\section*{Question}

\textbf{Can I use the binomial tetrahedron statistics for Si$_2$N$_2$O that has separated into oxide and nitride?}

I have a model silicon oxynitride SiO$_x$N$_y$ with $x=0.5$ and $y=1$, so its overall composition is Si$_2$N$_2$O. The network is fully bonded: every Si atom has four bonds, every O two and every N three, and every bond joins a silicon atom to an anion. There are thus no Si--Si, N--O, O--O, N--N or dangling bonds. My sample is completely separated into domains of SiO$_2$ and Si$_3$N$_4$. I take the limit of large domains, in which the fraction of Si atoms on domain boundaries goes to zero.

I want the fractions of the five tetrahedra SiO$_k$N$_{4-k}$, with $k=0,\dots,4$. The random-bonding formula is a binomial distribution with $p=x/2$, stated for networks with $2x+3y=4$. My sample meets that condition. May I use the formula? If not, which step breaks, and how large is the error?

\section*{Answer}

No. The condition $2x+3y=4$ counts bonds. The binomial needs a second premise, that the four bonds of one silicon atom are statistically independent, and phase separation violates it. In your sample one quarter of the tetrahedra are SiO$_4$ and three quarters are SiN$_4$. The binomial gives a different, wrong answer, and the error can be traced to a single line.

\subsection*{Conventions and the bond count}

Let the sample contain $n$ silicon atoms, $xn$ oxygen atoms and $yn$ nitrogen atoms. Let $P(k)$ be the fraction of silicon atoms that have $k$ bonds to oxygen and $4-k$ bonds to nitrogen. Angle brackets denote averages over silicon atoms, each with the same weight. I call a tetrahedron \emph{mixed} if $k=1$, 2 or 3, and write $M=P(1)+P(2)+P(3)$ for the mixed fraction. Both anions are taken to be present.

Counted from the silicon side, the network has $4n$ bonds. Counted from the anion side, it has $2xn$ Si--O bonds and $3yn$ Si--N bonds. The two counts agree, so
\begin{equation}
2x+3y=4. \tag{1}
\end{equation}
The fractions of bonds that lead to oxygen and to nitrogen are
\begin{equation}
p=\frac{2xn}{4n}=\frac{x}{2},\qquad 1-p=\frac{3y}{4}. \tag{2}
\end{equation}
Here $p$ is a fraction of bonds. It differs from the oxygen fraction of the anions, $x/(x+y)$, because O and N carry different numbers of bonds. For Si$_2$N$_2$O the bond fraction is $1/4$ and the anion fraction is $1/3$.

Each Si--O bond belongs to one tetrahedron, so summing $k$ over all silicon atoms gives $2xn$. Therefore
\begin{equation}
\sum_{k=0}^{4}P(k)=1,\qquad \langle k\rangle=\sum_{k=0}^{4}kP(k)=2x=4p. \tag{3}
\end{equation}
Equations (1) to (3) make no assumption about where the anions sit. They put two linear constraints on five unknown fractions, so any formula for the whole of $P(k)$ has to contain further information about the arrangement.

\subsection*{The wrong attempt}

\textbf{The following calculation is wrong for your sample, and so is its result.}

First, check that the composition allows a fully bonded network:
\begin{equation}
2x+3y=2\cdot\tfrac12+3\cdot 1=4. \tag{A1}
\end{equation}
Second, find the probability that a bond picked at random leads to oxygen:
\begin{equation}
p=\frac{x}{2}=\frac14. \tag{A2}
\end{equation}
Third, argue that each of the four bonds of a silicon atom leads to oxygen with probability $p$ and to nitrogen with probability $1-p$, and multiply:
\begin{equation}
\Pr(\text{a specified pattern with $k$ oxygens})=p^k(1-p)^{4-k}. \tag{A3}
\end{equation}
Fourth, count the $\binom4k$ patterns that have $k$ oxygens, and identify $P(k)$ with
\begin{equation}
B(k;p)=\binom4k p^k(1-p)^{4-k}. \tag{A4}
\end{equation}

With $p=1/4$ this assigns 31.6\% of the silicon to SiN$_4$, 42.2\% to SiON$_3$, 21.1\% to SiO$_2$N$_2$, 4.7\% to SiO$_3$N and 0.39\% to SiO$_4$. The predicted mixed fraction is
\begin{equation}
M_B=1-p^4-(1-p)^4=0.6797. \tag{4}
\end{equation}
The \textbf{wrong conclusion} is that SiON$_3$ is the most frequent tetrahedron in the separated sample and SiO$_4$ the rarest.

\subsection*{The symptom}

Normalisation and stoichiometry do not expose the error. The binomial theorem and its first derivative give
\begin{equation}
\sum_{k=0}^4 B(k;p)=1,\qquad \sum_{k=0}^4 kB(k;p)=4p, \tag{5}
\end{equation}
so the wrong distribution satisfies both constraints in (3) and returns the correct overall formula Si$_2$N$_2$O.

The error shows when you ask where the oxygen is. In your sample every oxygen atom lies in an SiO$_2$ domain, so every Si--O bond belongs to an SiO$_4$ tetrahedron. Likewise, every Si--N bond belongs to an SiN$_4$ tetrahedron. For any distribution, the SiO$_4$ tetrahedra hold $4nP(4)$ of the $4np$ Si--O bonds, and the SiN$_4$ tetrahedra hold $4nP(0)$ of the $4n(1-p)$ Si--N bonds. The two shares are
\begin{equation}
s_{\mathrm O}=\frac{P(4)}{p},\qquad s_{\mathrm N}=\frac{P(0)}{1-p}, \tag{6}
\end{equation}
and your specification requires both to equal 1. The attempt gives instead
\begin{equation}
s_{\mathrm O}=p^3=0.0156,\qquad s_{\mathrm N}=(1-p)^3=0.4219. \tag{7}
\end{equation}
It puts 98.4\% of the Si--O bonds into mixed tetrahedra, which neither of your two phases contains. \textbf{The result contradicts the description of the sample to which it was applied.}

The same contradiction appears as a failure of additivity. Take a piece of SiO$_2$ with $n/4$ silicon atoms and a piece of Si$_3$N$_4$ with $3n/4$, with no bonds between them. Applied to the oxide, where $p=1$, formula (A4) gives no mixed tetrahedra. Applied to the nitride, where $p=0$, it again gives none. Applied to the two pieces regarded as one sample, it says that 68.0\% of the tetrahedra are mixed. No bond has changed between these two calculations. A count of tetrahedra has to add over the pieces, and (A4) evaluated at the overall composition does not.

\subsection*{The faulty line}

Lines (A1) and (A2) are bond counts and hold for your sample. The factor $\binom4k$ in (A4) is the correct number of patterns. \textbf{The faulty line is (A3)}, where probabilities were multiplied as though the four bonds were independent.

To see this, pick a silicon atom at random and number its four bonds in random order. Set $b_i=1$ if bond $i$ leads to oxygen and $b_i=0$ otherwise, and let the averages include the random numbering. Then $k=b_1+b_2+b_3+b_4$, and $\langle b_i\rangle=p$ for every arrangement. The chain rule of probability gives
\begin{equation}
\begin{split}
P(4)={}&\Pr(b_1=1)\,\Pr(b_2=1\mid b_1=1)\\
&\times\Pr(b_3=1\mid b_1=b_2=1)\\
&\times\Pr(b_4=1\mid b_1=b_2=b_3=1).
\end{split} \tag{8}
\end{equation}
Line (A3) sets all four factors equal to $p$. In your sample the first factor is indeed $p$. But finding oxygen on the first bond tells you that the atom lies in an oxide domain, so the remaining three factors equal 1. The product is $p$, and the attempt has $p^4$.

The dependence between two bonds of the same atom is measured by their correlation coefficient,
\begin{equation}
\rho=\frac{\langle b_1b_2\rangle-p^2}{p(1-p)}. \tag{9}
\end{equation}
The square of $k$ contains four terms $b_i^2=b_i$ and twelve terms $b_ib_j$ with $i\ne j$, so $\langle k^2\rangle=4p+12\langle b_1b_2\rangle$. Subtracting $\langle k\rangle^2=16p^2$ and using (9) gives
\begin{equation}
\operatorname{Var}k=4p(1-p)(1+3\rho). \tag{10}
\end{equation}
Line (A3) implies $\langle b_1b_2\rangle=p^2$, hence $\rho=0$. Your sample has $\langle b_1b_2\rangle=p$, hence $\rho=1$. The correlation enters the second moment of $k$ and leaves the mean unchanged, which is why the checks in (5) passed.

\subsection*{The mended derivation}

\textbf{Step 1: one randomly bonded region.} Consider a fully bonded region with $m$ silicon atoms and its own oxygen bond fraction $q$. Of its $4m$ silicon bond ends, $4mq$ lead to oxygen. Define \emph{random bonding} by the premise that every choice of these $4mq$ ends among the $4m$ is equally probable. The premise is stated for bond ends because a two-coordinated O and a three-coordinated N cannot trade places on a fixed set of bonds.

Single out one silicon atom. There are $\binom4k$ ways to give it $k$ oxygen bonds, and the remaining $4mq-k$ oxygen bonds are then distributed over the other $4m-4$ ends. The probability of this event is the hypergeometric expression
\begin{equation}
\begin{split}
H_m(k;q)&=\binom4k\binom{4m-4}{4mq-k}\bigg/\binom{4m}{4mq}\\
&=\binom4k\frac{[4mq]_k\,[4m(1-q)]_{4-k}}{[4m]_4},
\end{split} \tag{11}
\end{equation}
where $[a]_r=a(a-1)\cdots(a-r+1)$ and $[a]_0=1$. In the last fraction the numerator and the denominator each have four factors. Divide every factor by $4m$ and let $m\to\infty$ at fixed $q$:
\begin{equation}
\lim_{m\to\infty}H_m(k;q)=\binom4k q^k(1-q)^{4-k}=B(k;q). \tag{12}
\end{equation}
This is the random-bonding result. Its premises are full bonding, a large region, and equal probability for all assignments \emph{throughout that region}. If the whole sample is one such region, then $q=p=x/2$ and (A4) is correct. With the convention $0^0=1$, equation (12) also covers the pure oxide, $q=1$, and the pure nitride, $q=0$, each of which has a single possible assignment.

\textbf{Step 2: several regions.} Let the sample consist of large regions labelled $j$, each randomly bonded within itself, and let the fraction of silicon on their boundaries go to zero. Region $j$ has oxygen bond fraction $q_j$ and contains the fraction $w_j$ of all silicon atoms. Numbers of tetrahedra add over the regions, and so do numbers of Si--O bonds:
\begin{equation}
P(k)=\sum_j w_j\,B(k;q_j),\qquad \sum_j w_jq_j=p,\qquad \sum_j w_j=1. \tag{13}
\end{equation}
The binomial is evaluated at each local composition and the results are then averaged. The wrong attempt averaged the composition first and evaluated the binomial afterwards. Since $B(k;q)$ is a polynomial of fourth degree in $q$, the two operations cannot in general be interchanged.

\textbf{Step 3: your two phases.} Per silicon atom, the oxide is SiO$_2$ and the nitride is SiN$_{4/3}$. The oxygen balance is $2w_{\mathrm{ox}}=x$ and the nitrogen balance is $\tfrac43w_{\mathrm{nit}}=y$, so
\begin{equation}
w_{\mathrm{ox}}=\frac x2=p,\qquad w_{\mathrm{nit}}=\frac{3y}{4}=1-p. \tag{14}
\end{equation}
These weights add to 1 by (1). For your composition they are $1/4$ and $3/4$, in agreement with the fact that two formula units of Si$_2$N$_2$O contain the atoms of one SiO$_2$ and one Si$_3$N$_4$. The two phases have equal numbers of formula units, but the nitride holds three of every four silicon atoms, and (13) is weighted by silicon atoms.

Inserting $q_{\mathrm{ox}}=1$ and $q_{\mathrm{nit}}=0$ into (13) gives the \textbf{correct result for the separated sample},
\begin{equation}
P(k)=(1-p)\,\delta_{k,0}+p\,\delta_{k,4},\qquad p=\frac x2, \tag{15}
\end{equation}
where $\delta$ is the Kronecker symbol. For Si$_2$N$_2$O this is $P(0)=3/4$, $P(4)=1/4$ and $M=0$. It satisfies (3), and it makes both shares in (6) equal to 1, so the symptom has gone.

\textbf{Step 4: when the overall binomial is allowed.} Within region $j$ two bonds of one atom are independent, so for the whole sample $\langle b_1b_2\rangle=\sum_j w_jq_j^2$. Equation (9) becomes
\begin{equation}
\rho=\frac{\sigma^2}{p(1-p)},\qquad \sigma^2=\sum_j w_j(q_j-p)^2. \tag{16}
\end{equation}
If $P(k)$ equals $B(k;p)$, its variance is $4p(1-p)$. Equations (10) and (16) then force $\sigma=0$, so every region of nonzero weight has $q_j=p$. Conversely, if all these regions have $q_j=p$, then (13) reduces to $B(k;p)$. Thus, for a sample made of randomly bonded regions, the overall binomial holds if and only if all regions have the same composition.

Since $q_j^2\le q_j$, we also have $\sigma^2\le p-p^2$, with equality when every $q_j$ is 0 or 1. Hence $0\le\rho\le1$ for the samples described by (13), and yours has the largest correlation possible.

Uniform composition does not replace the premise of random bonding. At $p=1/4$, the ordered distribution $P(1)=1$, in which every tetrahedron is SiON$_3$, also satisfies (3). Its variance is zero, so (10) gives $\rho=-1/3$, which lies outside the range of (13). The ordered, random and separated distributions all belong to the same formula Si$_2$N$_2$O.

\subsection*{The size of the error}

For $x=0.5$ and $y=1$, the fractions of all silicon atoms are as follows.

\begin{center}
\begin{tabular}{lcccc}
\hline
Tetrahedron & $k$ & Wrong, (A4) & Correct, (15) & Wrong minus correct\\
\hline
SiN$_4$ & 0 & 0.3164 & 0.7500 & $-0.4336$\\
SiON$_3$ & 1 & 0.4219 & 0 & $0.4219$\\
SiO$_2$N$_2$ & 2 & 0.2109 & 0 & $0.2109$\\
SiO$_3$N & 3 & 0.0469 & 0 & $0.0469$\\
SiO$_4$ & 4 & 0.0039 & 0.2500 & $-0.2461$\\
\hline
\end{tabular}
\end{center}

The tetrahedron that the attempt ranks first is absent from the sample. The two that are present are underestimated by the factors
\begin{equation}
\frac{P(4)}{B(4;p)}=\frac1{p^3}=64,\qquad
\frac{P(0)}{B(0;p)}=\frac1{(1-p)^3}=2.37. \tag{17}
\end{equation}
By (10), the variance of $k$ is 0.75 in the attempt and 3.00 in the sample. Their ratio is $1+3\rho=4$, independent of $p$.

A single measure of the whole error is the total variation distance,
\begin{equation}
D=\frac12\sum_{k=0}^4\bigl|B(k;p)-P(k)\bigr|. \tag{18}
\end{equation}
Both distributions are normalised, so the sum of the positive differences equals the sum of the magnitudes of the negative ones, and $D$ equals either sum. It is therefore the smallest fraction of silicon atoms that must be moved to another class to turn one distribution into the other. For (15) the positive differences are those of the three mixed classes, so
\begin{equation}
D=M_B=2p(1-p)\bigl[2-p(1-p)\bigr]=0.6797. \tag{19}
\end{equation}
The attempt thus misplaces 68.0\% of the silicon atoms while getting the overall composition right.

\subsection*{Partial separation}

The slip also produces an error before separation is complete. Keep the silicon weights $p$ and $1-p$ of (14), and give the two regions the bond fractions
\begin{equation}
q_1=p+\lambda(1-p),\qquad q_2=p(1-\lambda),\qquad 0\le\lambda\le1. \tag{20}
\end{equation}
Their weighted mean is $p$ for every $\lambda$. The uniform random network is $\lambda=0$, and your sample is $\lambda=1$. From (16),
\begin{equation}
\sigma^2=p\,\lambda^2(1-p)^2+(1-p)\,\lambda^2p^2=\lambda^2p(1-p),\qquad \rho=\lambda^2. \tag{21}
\end{equation}
For a model with an assumed $\lambda=0.5$, the local bond fractions are $q_1=0.625$ and $q_2=0.125$. Equation (13) then gives a mixed fraction of 51.7\% and a variance of 1.31. The SiO$_4$ fraction of this model is 3.83\%, which is 9.8 times the value from the overall binomial.

Inserting the local bond fractions (20) into (13) gives the five tetrahedron fractions, plotted here against $\lambda$ at the fixed overall composition Si$_2$N$_2$O, $p=1/4$. They start from the binomial values (A4) at $\lambda=0$ and change little at first, because the correlation grows only as $\lambda^2$. At $\lambda=1$, your sample, the three mixed classes have vanished, while SiN$_4$ has risen from 0.316 to $3/4$ and SiO$_4$ from 0.0039 to $1/4$.

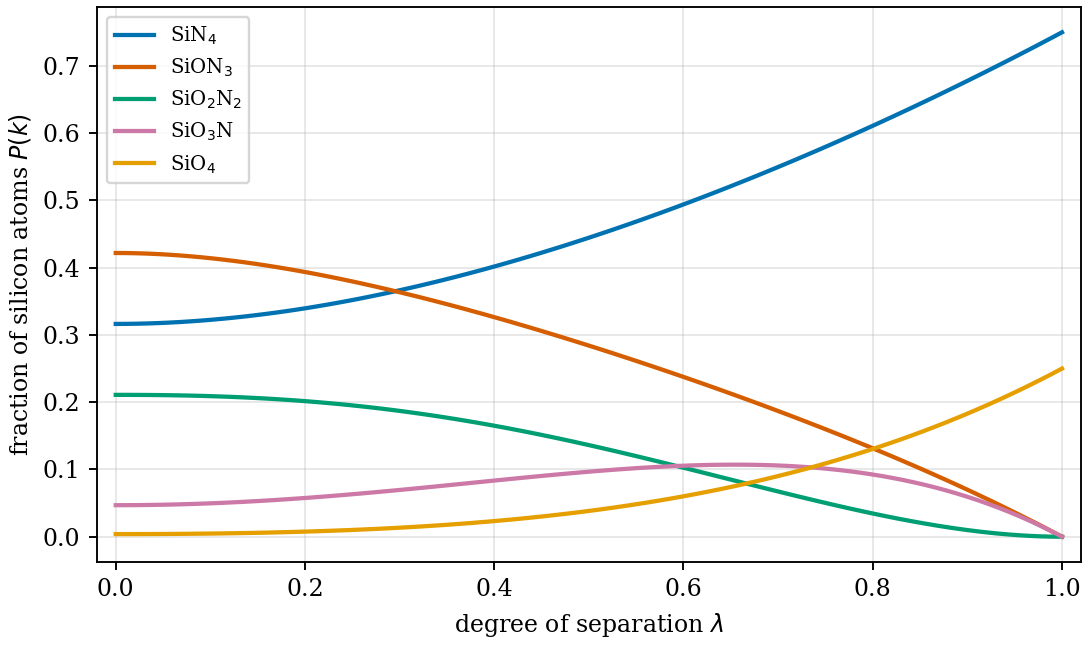

\subsection*{Domains of finite size}

If oxide and nitride belong to one connected network, some mixed tetrahedra must exist. Follow a path of bonds from an O atom to an N atom. Anions and silicon atoms alternate along it, so somewhere one silicon atom lies between an O and an N. Equation (15) is the limit in which such atoms make up a vanishing fraction of the silicon.

Their effect at finite domain size can be bounded without any assumption about their statistics. By (3), $4p=4P(4)+P(1)+2P(2)+3P(3)$, and the last three terms add to a value between $M$ and $3M$. Also, $D$ is the sum of all positive differences $B(k;p)-P(k)$, so it is at least the net difference over the mixed classes. Hence
\begin{equation}
p-\tfrac34M\le P(4)\le p-\tfrac14M,\qquad D\ge M_B-M. \tag{22}
\end{equation}

As a model, assume the same number of silicon atoms per volume everywhere, and let the oxide form separate spherical domains in the nitride. Define their radius $R$ as that of a sphere of pure oxide holding the oxygen of one domain, so that these spheres fill the volume fraction $p$. Assume further that all mixed tetrahedra lie in shells between the radii $R-d/2$ and $R+d/2$, with $d<2R$. The mixed fraction cannot exceed the fraction $f$ of silicon in these shells, taken not to overlap:
\begin{equation}
M\le f=p\,\frac{(R+d/2)^3-(R-d/2)^3}{R^3}=p\left(\frac{3d}{R}+\frac{d^3}{4R^3}\right). \tag{23}
\end{equation}

With the assumed values $R=10$ nm and $d=0.5$ nm, the model has $f=0.0375$. By (22), its SiO$_4$ fraction lies between 0.222 and $1/4$, which is at least 56.8 times the binomial value, and the binomial misplaces at least 64.2\% of its silicon atoms. As $d/R\to0$, equation (23) gives $M\to0$, the two bounds on $P(4)$ in (22) meet at $p$, and the distribution tends to (15): one quarter SiO$_4$ and three quarters SiN$_4$.